Send an electron along $+x$ with momentum $p=2c$, in atomic units, where the electron mass is 1. A weak, static electric potential turns it without changing its energy, so its final momentum $\mathbf p'$ lies somewhere on the light blue circle in panel (a).

A free Dirac electron carries a four-component spinor whose make-up depends on the direction of its momentum. The potential multiplies all four components alike: it supplies a new momentum but leaves the spinor as it was. After the turn, the old spinor no longer fits the new direction. It is partly an electron spinor for $\mathbf p'$ and partly one of negative energy. The squared coupling divides accordingly into an *even* share, which keeps the particle an electron, and an *odd* share, which leads to the negative-energy states. The strength of the potential cancels from these shares, leaving only momentum and angle.

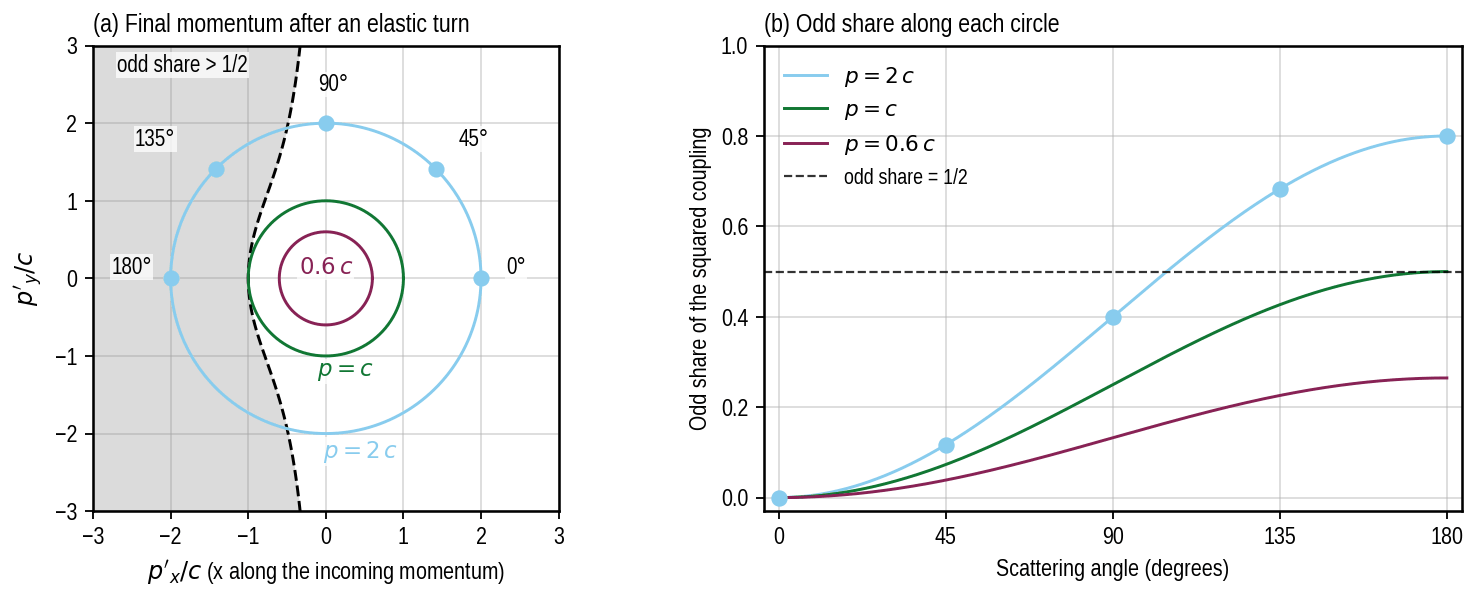

Start at the dot marked 0° and move up around the circle. With no turn there is no mismatch, and the light blue curve in panel (b) starts from zero. Continue past the 90° dot until the circle enters the grey region. The crossing lies at $p'_x\approx-0.5c$, so $\cos\theta\approx-0.5/2=-0.25$ and the scattering angle $\theta$ is about 104°. Here the two shares are equal.

This one crossing fixes the whole light blue curve, because the odd share grows with the squared distance between the old and new directions:

$$w_{\rm odd}=H\,\frac{1-\cos\theta}{2}=H\sin^2\frac{\theta}{2}.$$

Set $w_{\rm odd}=\tfrac12$ at the crossing, solve for $H$, and compare the result with the last light blue dot in (b), where the electron has been turned straight back.

The height $H$ has a simple meaning. It is the square of the electron's speed in units of the speed of light,

$$H=\frac{v^2}{c^2}=\frac{p^2}{p^2+c^2}.$$

The green circle shows the threshold this implies. It meets the dashed boundary at a single point, the complete reversal, so an electron must move faster than $c/\sqrt2$ before any turn can make the odd share the larger one.

What becomes of that share? A static potential supplies no energy, so the electron cannot finish in a negative-energy state. To first order in the potential, only the even share feeds the scattered beam, whose intensity is therefore reduced by the factor

$$1-\frac{v^2}{c^2}\sin^2\frac{\theta}{2}.$$

This is the Mott factor, familiar from the scattering of fast electrons by nuclei. The rising curves in (b) thus show, angle by angle, the fraction removed from the scattering by the spinor mismatch. The odd coupling itself returns only at second order, when the electron passes through a negative-energy state and back.